# When electrons in a crystal drift together

Push electrons through a crystal with an oscillating field, and the vibrating atoms resist. A handy benchmark, $M_F$, is the resistance if the field gave all electrons the same drift. Two effects spoil it, each calculated here on its own for a model resembling gallium arsenide at 77 K, with one kind of lattice vibration as the only obstacle.

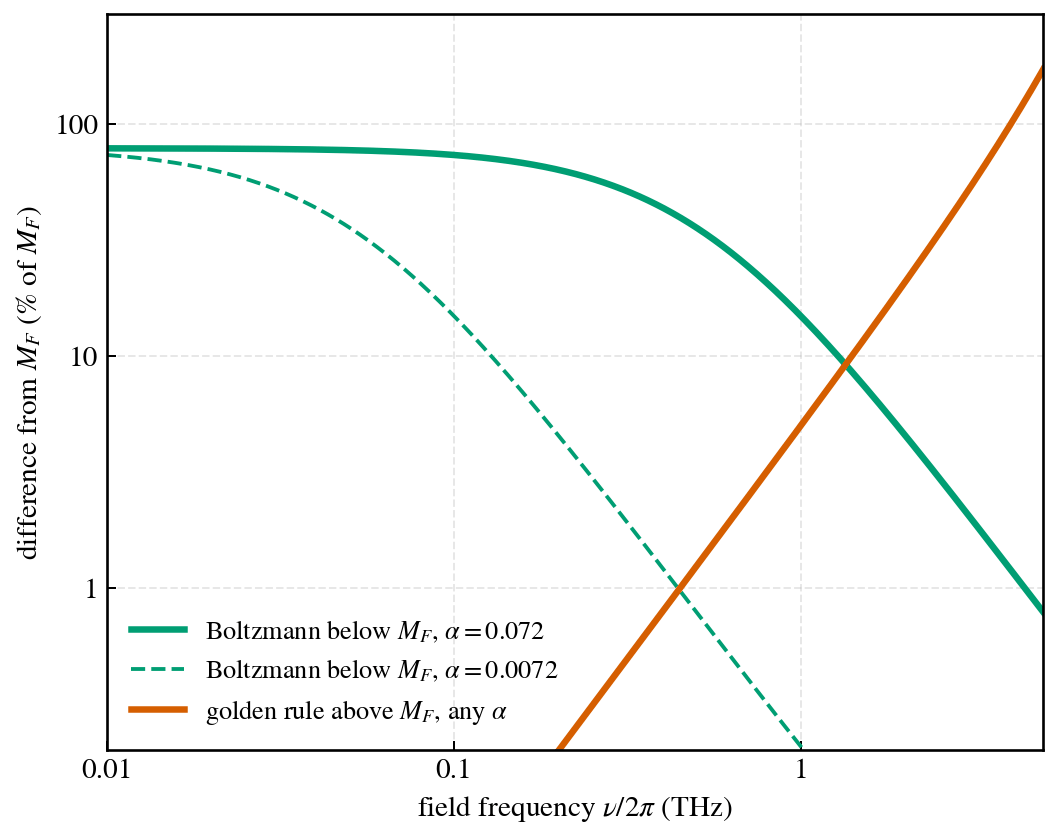

The solid teal curve shows the first effect. The fastest electrons can create vibrations, and in a slow field they lose their drift this way before the field can restore it. They then add little drag. On the flat stretch at left, the true resistance is only about a fifth of $M_F$. The orange effect has already dropped off the bottom of the plot.

At the right edge the roles are reversed. The field delivers energy in packets, now larger than the typical thermal energy, which help electrons create vibrations. This more than doubles the resistance, while the teal effect is below 1%.

Now follow the 10% line. The stretch where solid teal and orange both lie beneath it is the benchmark's useful range: a sliver. Make the electrons' coupling to the vibrations ten times weaker (dashed), and that range widens to about a factor of ten in frequency.